# How does the vibrational line of dense molecular hydrogen respond to pressure, temperature and isotope?

## Question

Take an H₂ molecule in dense molecular hydrogen at 10 GPa and 300 K, and at first treat its neighbours as non-vibrating. Its stretching line is shifted from that of the free molecule. What happens to the shift if I

1. lower the pressure to 1 GPa or raise it to 20 GPa,
2. heat to 600 K at fixed pressure,
3. replace H₂ by D₂,
4. look at the first overtone,
5. let the neighbours vibrate too, so that the line becomes the vibron of neat hydrogen,
6. raise the dielectric constant of the surroundings?

Can the signs be reasoned out before calculating?

## Answer

All six cases can be worked out from Buckingham's solvent-shift formula and a model of the surroundings. A positive shift $\Delta$ means a higher wavenumber than in the free molecule (a blue shift).

### The shift formula

With $\xi=(r-r_e)/r_e$, write the free bond potential as

$$V=a_0\xi^2(1+a_1\xi+\dots).$$

For reduced mass $\mu$, the rotational and vibrational constants, as wavenumbers, are given by

$$hcB_e=\frac{\hbar^2}{2\mu r_e^2},\qquad hc\,\omega_e=2\sqrt{a_0\,hcB_e}.$$

The surroundings add $U=U_0+U'\xi+\tfrac12U''\xi^2+\dots$, where primes are derivatives at $\xi=0$. The premises are:

- $U$ is treated to first order, and the levels to leading order in $B_e/\omega_e$.
- Rotation is omitted, and $U$ does not depend on orientation.
- The molecular centres are classical and stand still during a vibration. Brackets $\langle\dots\rangle$ average over their distribution at $\xi=0$.

In level $v$, the harmonic potential energy is half the vibrational energy, and the mean force $-\overline{dV/d\xi}$ vanishes. These two conditions give

$$\overline{\xi^2}=\frac{2B_e}{\omega_e}\left(v+\tfrac12\right),\qquad \overline{\xi}=-\tfrac32a_1\overline{\xi^2}.$$

The moments $\overline{\xi^3}$ and $\overline{\xi^4}$ start at order $(B_e/\omega_e)^2$. The level therefore moves by $U_0+U'\overline{\xi}+\tfrac12U''\overline{\xi^2}$. Subtracting the same expression for $v=0$ and averaging gives

$$hc\,\Delta(v\leftarrow0)=v\,\frac{B_e}{\omega_e}\,\langle U''-3a_1U'\rangle.\tag{1}$$

The term $U''$ adds directly to the curvature of the well. The term in $U'$ arises because the minimum moves by $\delta\xi=-U'/(2a_0)$, which changes the curvature of $V$ by $6a_0a_1\delta\xi=-3a_1U'$. For $a_1<0$, **the $U'$ term contributes a blue shift when the surroundings squeeze the bond ($U'>0$) and a red shift when they stretch it.** The sign of the total shift is that of $\langle U''-3a_1U'\rangle$.

### A model of the surroundings

Assume that two molecules at distance $R$ interact through

$$u=w\left[(1+s\xi_1+s\xi_2)\,y^2-2e^{t(\xi_1+\xi_2)}\,y\right],\qquad y=\left(\frac{R_m}{R}\right)^6.$$

At $\xi_1=\xi_2=0$ this is a Lennard-Jones potential of depth $w$ at $R_m$. Positive $s$ and $t$ make both the repulsion and the attraction grow when a bond lengthens. Give every molecule $z$ neighbours at one distance $R$, take the close-packing density $\rho=\sqrt2/R^3$, and restrict the model to $y\ge1$. Freezing is ignored: the model uses this one shell at every pressure and temperature and does not distinguish fluid from solid.

For non-vibrating neighbours, $U=z\,u$ with $\xi_2=0$, so

$$U'=zw\,(sy^2-2ty),\qquad U''=-2zw\,t^2y.$$

Equation (1) becomes

$$hc\,\Delta(v\leftarrow0)=v\,zw\,\frac{B_e}{\omega_e}\,(Ay^2-2Cy),\tag{2}$$

with $A=-3a_1s$ and $C=t(t-3a_1)$. The virial equation for this single shell, at $\xi_1=\xi_2=0$, links $y$ to the pressure:

$$P=\rho k_BT-\frac{\rho z}{6}R\frac{du}{dR}=\frac{\sqrt{2y}}{R_m^3}\left[k_BT+2zw\,y(y-1)\right].\tag{3}$$

For $y\ge1$ both factors are positive and increase with $y$, so $P$ fixes $y$ uniquely.

The assumed parameters are:

- bond: $r_e$ = 0.75 Å, $a_0$ = 10 eV, $a_1$ = −1.5;
- pair potential: $w$ = 3 meV, $R_m$ = 3.4 Å, $s$ = 0.5, $t$ = 0.6;
- shell: $z$ = 12.

The atomic masses are 1.008 amu for H and 2.014 amu for D. All numerical results below belong to this model.

Model H₂ has $\omega_e$ = 4380 cm⁻¹ and $B_e$ = 59.5 cm⁻¹. The coefficients are $A$ = 2.25 and $C$ = 3.06, and your starting state has $y$ = 3.96.

### The signs, by reasoning

**1. Pressure.** Equation (2) is a parabola in $y$. The attraction contributes a red shift proportional to $y$, and the repulsion a blue shift proportional to $y^2$. The red shift is deepest at $y=C/A$ = 1.36, and the shift changes sign at $y=2C/A$ = 2.72. Your starting state lies beyond both points, so its line is blue-shifted and further compression raises it. Decompression lowers the line and takes it below the free-molecule position once $y<2C/A$.

**2. Temperature.** Temperature enters (2) through $y$, so heating at fixed density leaves the model's line in place. At fixed pressure, a larger $k_BT$ in (3) requires a smaller $y$. The shell expands and, since $y>C/A$, the line moves down.

**3. Isotope.** Take $V$ and $u$ to be the same for both isotopes (the Born–Oppenheimer approximation). The classical distribution of the centres does not depend on mass, so neither does the bracket in (1). Since $B_e/\omega_e=hc\,\omega_e/(4a_0)$,

$$\frac{\Delta(v\leftarrow0)}{\omega_e}=v\,\frac{\langle U''-3a_1U'\rangle}{4a_0},$$

which contains no mass. At equal $P$ and $T$ the D₂ shift has the same sign as the H₂ shift and is smaller by the factor $\sqrt{m_\mathrm{H}/m_\mathrm{D}}$ = 0.707.

**4. Overtone.** Both $\overline{\xi}$ and $\overline{\xi^2}$ grow by equal steps with $v$. The $v\leftarrow0$ transition therefore shifts $v$ times as far as the fundamental, and the first overtone, $2\leftarrow0$, shifts twice as far.

**5. Resonant neighbours.** When identical neighbours vibrate, the states with one quantum on one molecule are degenerate. The term $-2wt^2y\,\xi_1\xi_2$ of $u$ couples them in first order. With $|\langle1|\xi|0\rangle|^2=B_e/\omega_e$, the matrix element between neighbours is

$$J=-2wt^2y\,\frac{B_e}{\omega_e}.$$

For identical molecules and long wavelengths, the isotropic Raman operator is proportional to $\sum_j\xi_j$. It turns the ground state into the in-phase superposition of the one-quantum states, which is the vibron. Because every molecule has $z$ neighbours, this superposition is an eigenstate with additional energy $zJ$:

$$hc\,\Delta_\text{vibron}=zw\,\frac{B_e}{\omega_e}\left[Ay^2-2(C+t^2)\,y\right].\tag{4}$$

Since $J<0$, the model's vibron lies below the single-molecule line. The extra term also scales as $B_e/\omega_e$, so the isotope factor is unchanged.

**6. Dielectric constant.** Put a non-polarisable point dipole $p(\xi)$ at the centre of a spherical cavity of radius $a$. Let the continuum outside follow the vibration with relative permittivity $\varepsilon$. Onsager's reaction field and the corresponding energy are

$$E_R=\frac{2(\varepsilon-1)}{2\varepsilon+1}\,\frac{p}{4\pi\varepsilon_0a^3},\qquad U=-\tfrac12\,pE_R.$$

Equation (1) then gives the Kirkwood–Bauer–Magat form

$$hc\,\Delta(v\leftarrow0)=-v\,\frac{B_e}{\omega_e}\,\frac{\varepsilon-1}{2\varepsilon+1}\,\frac{(p^2)''-3a_1(p^2)'}{4\pi\varepsilon_0a^3}.$$

The dielectric factor increases with $\varepsilon$, so a polar bond with $(p^2)''-3a_1(p^2)'>0$ moves to the red. For H₂ and D₂, inversion symmetry makes $p=0$ at every bond length. This dipolar contribution is then zero at any $\varepsilon$.

### The sizes, by calculation

Solve (3) for $y$, then insert it in (2), or in (4) for the vibron. Each shift is measured from the same transition of the same free isotope.

| Case | $y$ | Shift (cm⁻¹) | Change from start (cm⁻¹) |
|---|---|---|---|
| Starting state | 3.96 | +43.7 | 0 |
| Pressure 1 GPa | 1.80 | -14.7 | -58.4 |
| Pressure 20 GPa | 5.11 | +108.1 | +64.4 |
| Temperature 600 K | 3.92 | +41.7 | -2.0 |
| D₂ in place of H₂ | 3.96 | +30.9 | -12.8 |
| Overtone $2\leftarrow0$ | 3.96 | +87.4 | +43.7 |
| Vibron of neat H₂ | 3.96 | +32.4 | -11.2 |
| Vibron of neat D₂ | 3.96 | +23.0 | -20.7 |
| Dipolar reaction field added | 3.96 | +43.7 | 0 |

Doubling the pressure more than doubles the shift, whereas doubling the temperature changes it by less than a tenth. The temperature has little leverage because the term $\rho k_BT$ supplies just 3.0% of the starting pressure. At the starting pressure and temperature, the single-molecule fundamental has $\Delta/\omega_e$ = 0.998% for both isotopes.

At 300 K, the single-molecule H₂ line reaches its lowest position, a shift of -16.4 cm⁻¹, at 0.41 GPa. It crosses the free-molecule position at 3.45 GPa. The vibron crosses later, at $y=2(C+t^2)/A$, which corresponds to 4.75 GPa. None of these conditions on $y$ contains the mass, so all three pressures are the same for H₂ and D₂.

The plot below shows the shifts of the fundamental from (2) and (4) against pressure, on a logarithmic axis, for both isotopes at 300 K and for the single H₂ molecule heated to 600 K. At 300 K the H₂ and D₂ curves pass from red to blue shift together, at 3.45 GPa for the single molecule and at 4.75 GPa for the vibron, which lies below the single-molecule line of the same isotope throughout. The heated curve stays close to the unheated one over the whole range.

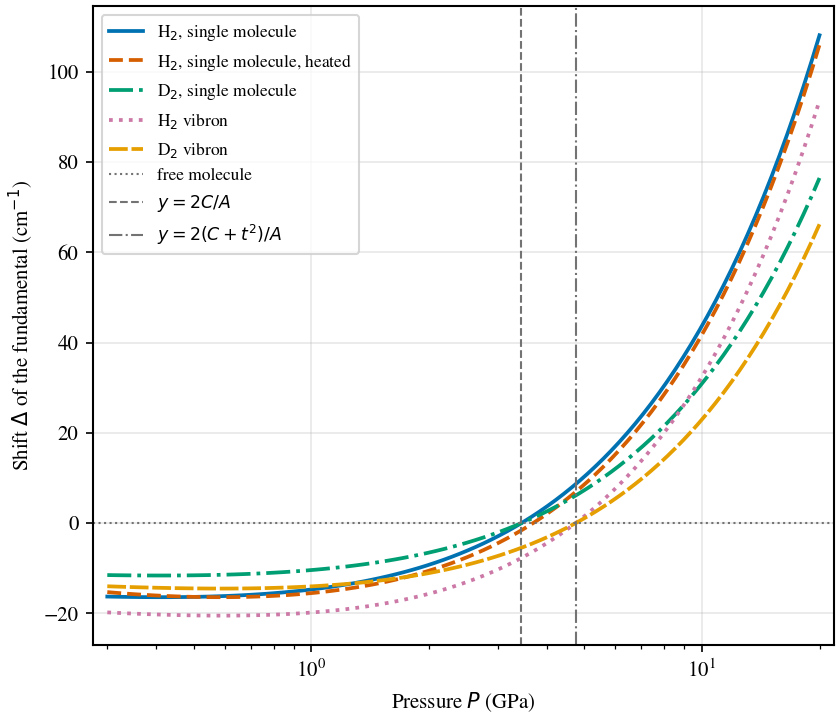

